# When the copper joins the seed

Dear colleague,

The closed Tafel profile for your coupon assumes that the sheet resistance $R_s$ keeps its initial value everywhere. Plating itself breaks this assumption, because the copper conducts in parallel with the ruthenium. To first order in the copper thickness, this lowers the logarithm of the contact-to-far-end current ratio by

$$
\delta\Lambda\left(\frac32-\frac{\theta}{\theta+\sin\theta\cos\theta}\right),
\qquad
\delta=\frac{R_s\bar h}{\rho_d},
\qquad
\Lambda=\frac{R_s i_{\rm avg}L^2}{2b}.
$$

Here $\bar h$ is the mean copper thickness, $\rho_d$ the resistivity of the deposit, $L$ the strip length, and $\theta$ the root of $\theta\tan\theta=\Lambda$ between 0 and $\pi/2$.

## Where the assumption enters

Let $x=0$ be the insulated end and $x=L$ the contact. Count the plating current density $i$ as positive when current enters the film from the electrolyte. With $\eta$ the magnitude of the cathodic overpotential, the Tafel law is $i=i_*e^{\eta/b}$, where $b$ is the slope per e-fold. I take $i_*$ and $b$ to be uniform along the strip, $b$ to be constant in time, and all of the current to deposit copper.

In an equipotential electrolyte, $\eta$ and the film potential add up to a constant along the strip. The film current per unit width, counted towards the contact, is therefore $G\,d\eta/dx$, where $G$ is the sheet conductance. Current conservation gives

$$
\frac{d}{dx}\left(G\,b\,\frac{d\ln i}{dx}\right)=i .
$$

The assumption enters here: setting $G=1/R_s$ takes $G$ outside the derivative. With no film current at $x=0$, the solution is

$$
i=i_{\rm far}\sec^2 y,\qquad y=\frac{\theta x}{L},\qquad \theta^2=\frac{R_s i_{\rm far}L^2}{2b}.
$$

Averaging over the strip gives $i_{\rm avg}=i_{\rm far}\tan\theta/\theta$, and hence $\theta\tan\theta=\Lambda$.

## The first correction

Let the local copper thickness be proportional to the charge passed there, and let $\rho_d$ be independent of thickness. The current profile changes during growth by an amount of order $\delta$, which affects the thickness profile at second order. To first order, the copper therefore follows the initial current profile:

$$
R_sG=1+\delta\,\frac{i_{\rm far}\sec^2y}{i_{\rm avg}}
=1+\varepsilon\sec^2y,\qquad \varepsilon=\frac{\delta\,\theta}{\tan\theta}.
$$

Write $\ln i=\ln(i_{\rm far}\sec^2y)+\varepsilon w(y)$, with $i_{\rm far}$ kept at its initial value. The terms linear in $\varepsilon$ give

$$
w''-2\sec^2y\,w=-2\sec^2y\,(1+3\tan^2y).
$$

The homogeneous solutions are $\tan y$ and $1+y\tan y$. The condition $w'(0)=0$ removes the first, leaving

$$
w=C(1+y\tan y)-\tfrac12(1+3\tan^2y).
$$

Hold the total current fixed. The film current at the contact is then unchanged, so $w'(\theta)+2\sec^2\theta\tan\theta=0$. This gives

$$
C=\frac{\tan\theta}{\theta+\sin\theta\cos\theta}.
$$

The change in the logarithm of the end-to-end ratio is $\varepsilon[w(\theta)-w(0)]$, so

$$
\ln\frac{i(L)}{i(0)}=2\ln\sec\theta-\delta\Lambda\left(\frac32-q\right),
\qquad q=\frac{\theta}{\theta+\sin\theta\cos\theta}.
$$

Since $0<\sin\theta\cos\theta<\theta$, $q$ lies between 1/2 and 1. The bracket then also lies between 1/2 and 1, and the correction evens out the current.

Spreading the same copper uniformly would replace $R_s$ by $R_s/(1+\delta)$. Differentiating $2\ln\sec\theta$ along $\theta\tan\theta=\Lambda$ gives a reduction of $2\delta\Lambda(1-q)$. The actual deposit reduces the logarithm by a further $\delta\Lambda(q-\tfrac12)$: its extra thickness lies near the contact, where the film carries the most current.

The actual deposit is compared here with the same copper spread uniformly, through the first-order reduction of the logarithm divided by $\delta\Lambda$, which depends on $\Lambda$ alone. The two nearly agree at small $\Lambda$, where both are close to 1. As $\Lambda$ grows, the curve for the actual deposit levels off towards 1/2, while the one for uniform copper falls towards zero.

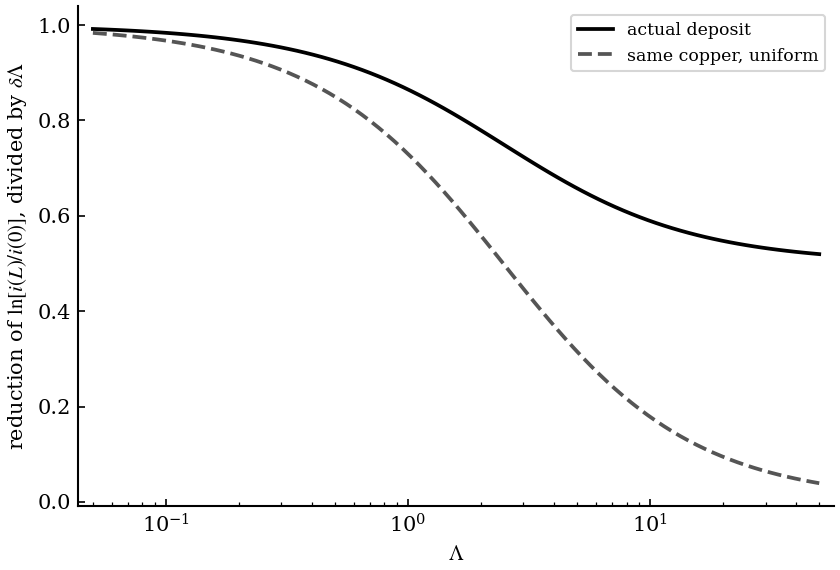

## Your coupon, as a model

Take $L=$ 2 cm, a ruthenium thickness of 10 nm, and a mean plating current density of 1 mA/cm². I use an assumed seed resistivity of 200 Ω nm, an assumed deposit resistivity of 100 Ω nm and an assumed Tafel slope of 50 mV per e-fold. The results below belong to this model, not to measured ruthenium or copper films.

The initial sheet resistance is 20 Ω, which gives $\Lambda=$ 0.800 and $\theta=$ 0.791. At a mean copper thickness of 1 nm, $\delta=$ 0.200.

| Quantity | Constant $R_s$ | With first correction |
|---|---:|---:|
| $\ln[i(L)/i(0)]$ | 0.704 | 0.563 |
| $i(L)/i(0)$ | 2.02 | 1.76 |

The second row is the exponential of the first. The correction removes 20.2 % of the logarithmic nonuniformity. Uniformly spread copper would remove 17.6 % at the same order.

For a thickness criterion, set the linear correction equal to one tenth of the initial logarithm. In this model that happens at a mean copper thickness of 0.496 nm. Below this thickness, the first-order correction in this model stays under one tenth of the initial logarithm.